# How does the swing ratio respond when the resist bleaches?

A bleaching resist film lies on a metal mirror, and light of vacuum wavelength 436 nm (g-line) falls on it from air at normal incidence. The film is a model of the diazonaphthoquinone (DNQ) type on an aluminium-like mirror. Its thickness is $d$ = 1000 nm. The following parameters are assumed:

- refractive index of the film $n$ = 1.65
- bleachable absorption $A$ = 6000 cm⁻¹
- residual absorption $B$ = 500 cm⁻¹
- reflectance of the mirror, seen from the resist, $R_2$ = 0.8

**Question.** The swing ratio $S$ is the peak-to-valley variation of the energy coupled into the film, divided by its mean. Starting from the unexposed film, in which direction and by what factor does $S$ change if

1. the film bleaches completely,
2. it bleaches from the top, so that half of the absorber is left,
3. the film is made 1500 nm thick,
4. a non-bleaching dye adds an assumed $\Delta B$ = 3000 cm⁻¹,
5. the mirror reflectance falls to a quarter?

For changes 3 to 5, how does the growth of $S$ by complete bleaching respond?

## The result to reason from

Let $m(z)$ be the remaining fraction of photoactive compound at depth $z$, with $m=1$ before exposure and $m=0$ after complete bleaching. The absorption coefficient for intensity is $\alpha = Am+B$. Over the depth of the film it adds up to

$$D=\int_0^d (Am+B)\,dz=(AM+B)\,d ,\qquad M=\frac1d\int_0^d m\,dz .$$

The premises are that $n$, $R_1$ and $R_2$ do not depend on $m$, that the interface reflections are computed with the real index $n$, and that the depth profile of $m$ causes no reflection inside the film. The top surface then has $R_1=[(n-1)/(n+1)]^2$ = 0.0602.

Amplitude decays with $\alpha/2$, and a round trip covers the depth twice. One round trip therefore multiplies the amplitude of the downward wave by $\rho e^{i\varphi}$, where

$$\rho=\sqrt{R_1R_2}\;e^{-D}$$

and $\varphi$ collects the path phase $4\pi nd/\lambda$ and the phases of both reflections. Summing all round trips gives the factor by which interference changes the downward intensity just below the surface:

$$G(\varphi)=\left|\sum_{k=0}^{\infty}\rho^k e^{ik\varphi}\right|^2=\frac{1}{1-2\rho\cos\varphi+\rho^2}.$$

The net power entering through the surface is the incident power times $(1-R_1)(1-R_2e^{-2D})\,G$. The factors in front of $G$ do not contain $\varphi$, so the coupled energy has the same relative swing as $G$.

Now sweep $\varphi$ through one cycle at fixed $\rho$. The peak is $1/(1-\rho)^2$, the valley is $1/(1+\rho)^2$, and the phase average is $1/(1-\rho^2)$. Hence

$$S_\text{full}=\frac{4\rho}{1-\rho^2}.$$

For weak reflections, $\rho^2\ll1$, this becomes

$$\boxed{S=4\sqrt{R_1R_2}\;e^{-(AM+B)d}}$$

Peak and valley lie $\lambda/(4n)$ = 66.1 nm of thickness apart. Over that step $D$ of the unexposed film changes by 0.0429. Holding $\rho$ fixed leaves this change out, so $S$ describes the local envelope of the swing curve. It is also an instantaneous quantity: it compares films with equal $M$.

## Prediction by reasoning

The swing comes from interference between the wave entering the film and the wave that has made a round trip. Whatever strengthens the returning wave raises $S$.

1. **Complete bleaching: up.** The returning wave loses less on its way. The part $Ad$ of the exponent vanishes, while $Bd$ stays.
2. **Half of the absorber left: up, by less than half of the full rise.** The exponent has moved halfway, and an exponential rises more slowly in its first half than in its second. The depth at which the absorber is missing does not matter, because $S$ contains the average $M$ alone.
3. **Thicker film: down, but with larger growth by bleaching.** The longer path weakens the returning wave. The unexposed film loses more than the bleached one, since it absorbs more per unit length. The gap between the two states therefore widens.
4. **Dye: down, with unchanged growth.** The dye absorbs equally before and after bleaching, so both swings shrink by one common factor.
5. **Weaker mirror: down to half, with unchanged growth.** The interference term contains the reflected amplitude, which is the square root of the reflectance.

## Calculation

**1. Complete bleaching.** $M$ goes from 1 to 0, and

$$\frac{S(M=0)}{S(M=1)}=\frac{e^{-Bd}}{e^{-(A+B)d}}=e^{Ad}.$$

The factor is 1.82: the swing ratio rises from 0.458 to 0.835.

**2. Half of the absorber left.** Take the profile $m=z/d$, bleached at the top and unexposed at the bottom. Its average is $M=1/2$, so $S$ grows by $e^{Ad/2}$ = 1.35 and reaches 0.618. A uniform $m=1/2$ gives the same value. The share of the full rise reached so far is

$$\frac{e^{Ad/2}-1}{e^{Ad}-1}=\frac{1}{e^{Ad/2}+1},$$

which is 0.426 here and lies below $1/2$ for every positive $Ad$.

**3. Thicker film.** With $\Delta d$ = 500 nm, the unexposed swing is multiplied by $e^{-(A+B)\Delta d}$ = 0.723, and the bleached swing by $e^{-B\Delta d}$ = 0.975. The growth factor becomes $e^{A(d+\Delta d)}$ = 2.46.

**4. Dye.** Both swings are multiplied by $e^{-\Delta B\,d}$ = 0.741. The growth factor $e^{Ad}$ does not contain $B$ and stays at 1.82.

**5. Weaker mirror.** Both swings are multiplied by $\sqrt{1/4}=1/2$. The growth factor does not contain $R_2$ and also stays at 1.82.

| Film | $S$, unexposed | $S$, bleached | Growth factor | $S_\text{full}$, unexposed | $S_\text{full}$, bleached |
|---|---|---|---|---|---|
| Reference | 0.458 | 0.835 | 1.82 | 0.464 | 0.873 |
| Thicker | 0.331 | 0.814 | 2.46 | 0.333 | 0.849 |
| Dyed | 0.339 | 0.618 | 1.82 | 0.342 | 0.634 |
| Weaker mirror | 0.229 | 0.417 | 1.82 | 0.230 | 0.422 |

The last two columns use the full sum over round trips. The relative excess of $S_\text{full}$ over $S$ is $\rho^2/(1-\rho^2)$. For the reference film it is 1.33 % before exposure and 4.55 % after complete bleaching. Since $\rho$ grows on bleaching, the full sum gives a growth factor somewhat above $e^{Ad}$: 1.88 instead of 1.82 for the reference film.

All four lines rise as the film bleaches from $M=1$ to $M=0$; those of the dyed film and the weaker mirror run parallel to the reference, while that of the thicker film is steeper. Plotted on a logarithmic scale is the weak-reflection result $S$ against the depth-averaged $M$, with $n$ = 1.65 and $A$ = 6000 cm⁻¹ for all films. The reference has $d$ = 1000 nm, $B$ = 500 cm⁻¹ and $R_2$ = 0.8, and each other line changes one of these: $d$ to 1500 nm, $B$ to 3500 cm⁻¹ by the dye, or $R_2$ to 0.2.

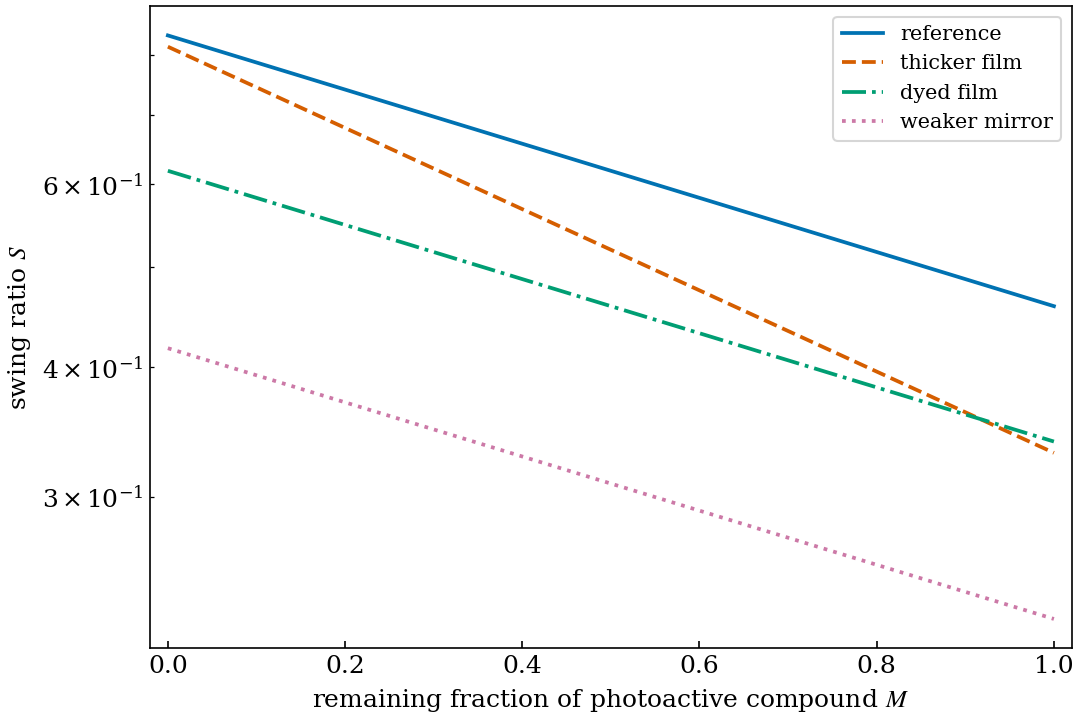

## Using the result in reverse

How much dye would keep the completely bleached film at the swing of the undyed, unexposed film? The condition is $e^{-(B+\Delta B)d}=e^{-(A+B)d}$, which gives $\Delta B=A$. The dye must replace the whole absorption that bleaching removes, whatever the thickness. With the smaller $\Delta B$ of change 4, the bleached swing of 0.618 remains above the original unexposed value of 0.458.